\section*{Load sharing between a wafer and a rigidly attached retaining ring}

A wafer and a retaining ring fixed to one rigid head press on the same pad. The two face areas, the pad stiffness, the height step between the faces and the size of the load decide how they divide it. This guide derives both pressures, finds the range of steps for which the formulas hold, and follows a new ring as it wears. At each \textbf{Predict} prompt, write down your answer before you read on.

\subsection*{1. Premises and conventions}

The wafer is a disc of radius $a$. The ring is concentric with it and has inner radius $b>a$ and outer radius $c$. Their face areas are
\begin{equation}
A_w=\pi a^2,\qquad A_r=\pi\,(c^2-b^2),\qquad A=A_w+A_r .
\end{equation}
Depth is counted positive downward from the undeformed pad surface. Pressure is counted positive when it compresses the pad. The derivation uses four premises.

\begin{enumerate}
\item \textbf{One rigid body.} Head, wafer and ring move together without deforming. Both lower faces are flat and parallel to each other. The wafer face lies a distance $d$ below the ring face. Thus $d>0$ means a protruding wafer, $d=0$ a flush ring, and $d<0$ a recessed wafer.
\item \textbf{Parallel approach.} A guide keeps the faces parallel to the undeformed pad surface and lets the head move freely up and down.
\item \textbf{Winkler pad.} The pad rests on a rigid platen. Each point of its surface responds to its own compression $u$ alone, without adhesion:
\begin{equation}
p=k\,\max(0,u),\qquad k>0 .
\end{equation}
The stiffness $k$ is the same under wafer and ring. Its dimension is pressure per length.
\item \textbf{Vertical equilibrium.} The head has no vertical acceleration. The load $F>0$ is the net downward force on the rigid body, its weight included, and the pad pressure on the two faces balances all of it.
\end{enumerate}

The guide carries no vertical force, so it does not enter the balance in premise 4. Friction along the horizontal faces has no vertical component, so it does not enter either.

\subsection*{2. From one depth to two compressions}

Let $\delta$ be the depth of the wafer face. By premise 2 this depth is the same at every point of the wafer.

\textbf{Predict.} The wafer protrudes by $d$. How deep is the ring face?

The ring face lies higher by $d$, so its depth is $\delta-d$. Suppose for now that both faces touch the pad, which means $\delta\ge 0$ and $\delta-d\ge 0$. The maximum in the pad law then equals its second argument, and the two pressures are
\begin{equation}
p_w=k\delta,\qquad p_r=k(\delta-d).
\end{equation}
Subtracting the second from the first removes the unknown depth:
\begin{equation}
p_r=p_w-kd .
\end{equation}
The pressure difference between the faces is therefore fixed by the step and the stiffness. The load does not enter it. What the load does fix is the common level of the two pressures, and the next step finds that level.

\subsection*{3. The force balance}

Each pressure is uniform over its own face, so the integral of pressure over a face is pressure times area. Premise 4 becomes
\begin{equation}
F=A_w p_w+A_r p_r .
\end{equation}

\textbf{Predict.} Which substitution leaves $p_w$ as the single unknown?

Insert $p_r=p_w-kd$ and collect the terms in $p_w$:
\begin{equation}
F=A_w p_w+A_r(p_w-kd)=(A_w+A_r)\,p_w-kdA_r .
\end{equation}
Add $kdA_r$ to both sides and divide by the total area, which is positive:
\begin{equation}
\boxed{\,p_w=\frac{F+kdA_r}{A_w+A_r}\,}
\end{equation}
The ring pressure follows by subtracting $kd$ over the common denominator:
\begin{equation}
p_r=p_w-kd=\frac{F+kdA_r-kd(A_w+A_r)}{A_w+A_r}
=\frac{F-kdA_w}{A_w+A_r}.
\end{equation}

Notice which area multiplies $kd$ in each numerator. The ring area appears in the wafer pressure, and the wafer area appears in the ring pressure. To check the signs, form the total force. The step terms contribute $A_w(kdA_r)/A$ and $-A_r(kdA_w)/A$, which cancel, and the remaining terms add up to $F$.

\subsection*{4. The flush ring as reference}

\textbf{Predict.} Set $d=0$. Does the pad stiffness still matter?

Both step terms vanish, and
\begin{equation}
p_w=p_r=p_0,\qquad p_0=\frac{F}{A_w+A_r}.
\end{equation}
The stiffness has dropped out of the pressures. It still sets the common depth $\delta=p_0/k$. With equal pressures, the load divides in the ratio of the areas: the wafer carries $FA_w/A$ and the ring carries $FA_r/A$.

For a step that keeps both faces in contact, write the pressures as departures from this reference:
\begin{equation}
p_w=p_0+\frac{A_r}{A}\,kd,\qquad
p_r=p_0-\frac{A_w}{A}\,kd .
\end{equation}
The difference $kd$ is thus split between the faces in inverse proportion to their areas. The force that moves from ring to wafer is
\begin{equation}
A_w(p_w-p_0)=\frac{A_wA_r}{A_w+A_r}\,kd .
\end{equation}
The factor in front of $d$ is the stiffness of two springs $kA_w$ and $kA_r$ in series, since
\begin{equation}
\left(\frac{1}{kA_w}+\frac{1}{kA_r}\right)^{-1}=\frac{kA_wA_r}{A_w+A_r}.
\end{equation}

The same form gives the change in removal rate. Take Preston's law for the wafer, with rate proportional to pressure times relative speed, and hold its coefficient and the speed fixed. The rate relative to the flush state is then
\begin{equation}
\frac{p_w}{p_0}=1+\frac{kdA_r}{F}.
\end{equation}
At a given step, a larger load makes the relative change smaller.

\subsection*{5. When do both faces touch?}

Section 2 assumed contact at both faces. That assumption now has to be expressed through $F$ and $d$.

\textbf{Predict.} The wafer protrudes more and more at fixed load. Which pressure reaches zero first, and at what step?

As $d$ increases from zero, $p_w$ rises and $p_r$ falls, so the ring loses its pressure. Setting $F-kdA_w=0$ gives the step at which this happens. For a recessed wafer the roles are exchanged, and $F+kdA_r=0$ gives the other limit. Both pressures are non-negative when
\begin{equation}
-\frac{F}{kA_r}\le d\le \frac{F}{kA_w}.
\end{equation}
The boxed formula holds in this interval. Call the upper end
\begin{equation}
d_L=\frac{F}{kA_w}.
\end{equation}

Beyond the upper end the ring hangs free and the wafer carries the whole load:
\begin{equation}
p_w=\frac{F}{A_w},\qquad p_r=0\qquad (d\ge d_L).
\end{equation}
This is consistent with the geometry. The wafer depth is $\delta=F/(kA_w)=d_L$, so the ring depth is $d_L-d\le 0$, and the pad law assigns it zero pressure. Beyond the lower end the ring carries everything:
\begin{equation}
p_w=0,\qquad p_r=\frac{F}{A_r}\qquad \left(d\le-\frac{F}{kA_r}\right).
\end{equation}
Here the ring depth is $F/(kA_r)$. The wafer depth is $F/(kA_r)+d\le 0$, again consistent with zero pressure.

The branches join without a jump. At $d=d_L$ the boxed formula gives
\begin{equation}
\frac{F+FA_r/A_w}{A_w+A_r}=\frac{F}{A_w}\,\frac{A_w+A_r}{A_w+A_r}=\frac{F}{A_w}.
\end{equation}

Could the same load and step allow a second equilibrium? Write the total pad force as a function of depth:
\begin{equation}
N(\delta)=kA_w\max(0,\delta)+kA_r\max(0,\delta-d).
\end{equation}
This function is continuous. It is zero until the first face touches, and from there on it increases strictly and without bound. It therefore takes the positive value $F$ at one depth and no other. For each load and step there is one equilibrium, and the three cases above describe it.

\subsection*{6. Does the guide have to hold the head level?}

Premise 2 used a guide. Ask now what moment the pad pressure exerts on it. Let $x$ be the horizontal distance from a chosen diameter, positive on one side and negative on the other.

\textbf{Predict.} The wafer and ring pressures may differ. Does the pad then exert a moment about this diameter?

The moment is
\begin{equation}
p_w\int_{\rm wafer}x\,dA+p_r\int_{\rm ring}x\,dA=0 .
\end{equation}
Each integral vanishes separately, because every area element at $x$ has a mirror partner at $-x$. Unequal pressures on the two concentric faces therefore do not tip the head.

Next, tilt the head by a small slope $\alpha$ about the diameter, so that the compression gains a term $\alpha x$. Let $|\alpha|c$ be smaller than both $\delta$ and $\delta-d$, so that every point of both faces stays in contact. The added force is $k\alpha\int x\,dA=0$, and the depth $\delta$ on the axis is unchanged. The added moment has magnitude $k|\alpha|I$, with
\begin{equation}
I=\int x^2\,dA=\frac{\pi}{4}\left(a^4+c^4-b^4\right).
\end{equation}
To obtain $I$, set $x=r\cos\theta$ and $dA=r\,dr\,d\theta$. The angular integral of $\cos^2\theta$ over a full turn is $\pi$. The radial integral of $r^3$ gives $a^4/4$ for the wafer and $(c^4-b^4)/4$ for the ring.

The side that sinks deeper is pushed up harder, so this moment opposes the tilt. Since $I>0$, it vanishes at $\alpha=0$ and at no other slope in the stated range. If the external forces exert no moment about any diameter, the level head is in equilibrium without help from the guide, and small tilts are driven back. If they do exert a moment, the guide of premise 2 supplies the opposing one.

\subsection*{7. A new ring begins to wear}

A new ring starts flush, with $d=0$. Add three premises for its later life. The load stays constant. The wafer face keeps its height relative to the head, also when one wafer replaces another. The ring face recedes uniformly at a rate proportional to its pressure, with a constant coefficient $w>0$.

\textbf{Predict.} Does the wear speed up, stay steady or slow down?

Every length worn from the ring adds to the protrusion of the wafer, so
\begin{equation}
\frac{dd}{dt}=w\,p_r=w\,\frac{F-kA_wd}{A_w+A_r}.
\end{equation}
The right side falls as $d$ grows: the ring unloads itself and its wear slows down. Take the factor $kA_w$ out of the numerator and use $d_L=F/(kA_w)$:
\begin{equation}
\frac{dd}{dt}=\frac{d_L-d}{\tau},\qquad \tau=\frac{A_w+A_r}{w\,kA_w}.
\end{equation}
Separate the variables and integrate from the flush state:
\begin{equation}
\int_0^{d}\frac{ds}{d_L-s}=\frac{t}{\tau}
\quad\Rightarrow\quad
-\ln\!\left(1-\frac{d}{d_L}\right)=\frac{t}{\tau}.
\end{equation}
Solving for the step gives
\begin{equation}
d(t)=d_L\left(1-e^{-t/\tau}\right).
\end{equation}
At every finite time $d(t)<d_L$, so both faces stay in contact and the use of the two-contact formula was justified throughout.

\textbf{Predict.} Towards which value does the wafer pressure move?

Insert $d(t)$ into the pressures of section 4. The wafer term needs the product
\begin{equation}
\frac{A_r}{A}\,kd_L=\frac{A_r}{A}\,\frac{F}{A_w}=\frac{F}{A_w}-\frac{F}{A},
\end{equation}
where the last step uses $A_r=A-A_w$. The ring term needs $(A_w/A)kd_L=F/A=p_0$. Therefore
\begin{equation}
p_w(t)=\frac{F}{A_w}-\left(\frac{F}{A_w}-p_0\right)e^{-t/\tau},
\qquad p_r(t)=p_0\,e^{-t/\tau}.
\end{equation}
The wafer pressure starts at the flush value and rises towards $F/A_w$, the pressure of a wafer that carries the load alone. The ring pressure decays towards zero.

\subsection*{8. Numerical illustration: a new ring flush with an oxide wafer}

Consider a model head with an oxide-covered wafer of diameter 200 mm and a new polymer ring, treated as rigid. The total load is set to 1000 N. The assumed ring radii are 101 mm inside and 125 mm outside, and the assumed pad stiffness is 1 kPa per micrometre. The resulting pressures belong to this model.

\textbf{Areas.} With $a$ equal to half the diameter, $A_w=\pi a^2$ is 314 cm$^2$. The ring area $A_r=\pi(c^2-b^2)$ is 170 cm$^2$.

\textbf{Flush state.} \textbf{Predict} whether wafer and ring pressures differ, then evaluate them. Since $d=0$, both equal
\begin{equation}
p_0=\frac{F}{A_w+A_r},
\end{equation}
which is 20.6 kPa. The wafer carries 648 N and the ring 352 N. The common pad compression $p_0/k$ is 20.6 micrometres.

\textbf{After some wear.} Let the ring lose an assumed 5 micrometres under the same load, with the wafer face fixed relative to the head. The contact limit $d_L=F/(kA_w)$ is 31.8 micrometres. The worn depth is smaller, so both faces still touch.

\textbf{Predict} the direction of each change. The wafer pressure rises to
\begin{equation}
p_w=\frac{F+kdA_r}{A_w+A_r},
\end{equation}
which is 22.4 kPa. The ring pressure $p_w-kd$ falls to 17.4 kPa. Under the Preston premises of section 4, the wafer's removal rate rises by 8.52 percent. By the wear law of section 7, this state is reached after 0.171 time constants $\tau$.

\textbf{Check.} The wafer now carries 704 N and the ring 296 N. Their sum is the applied load of 1000 N.

The plot below shows both pressures against the step $d$ for this model head, with the load held at 1000 N, the pad stiffness at 1 kPa per micrometre and the face areas unchanged. The curves cross at the flush state $d=0$, and between the two marked contact limits the wafer pressure rises with $d$ while the ring pressure falls. Beyond either limit one face carries the whole load, and both pressures stay constant.

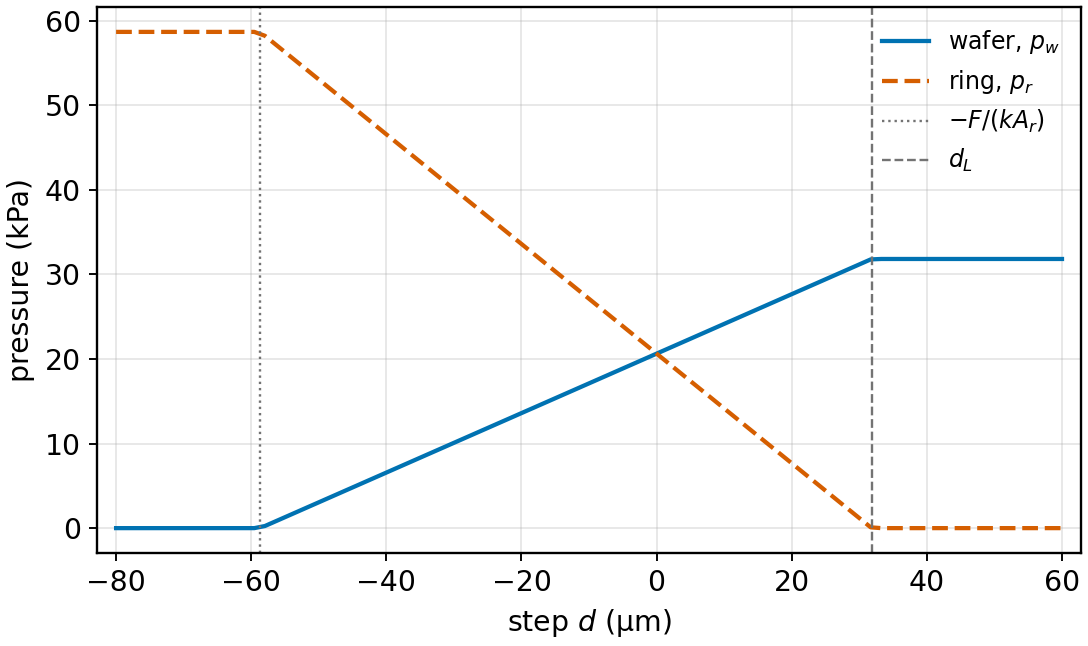

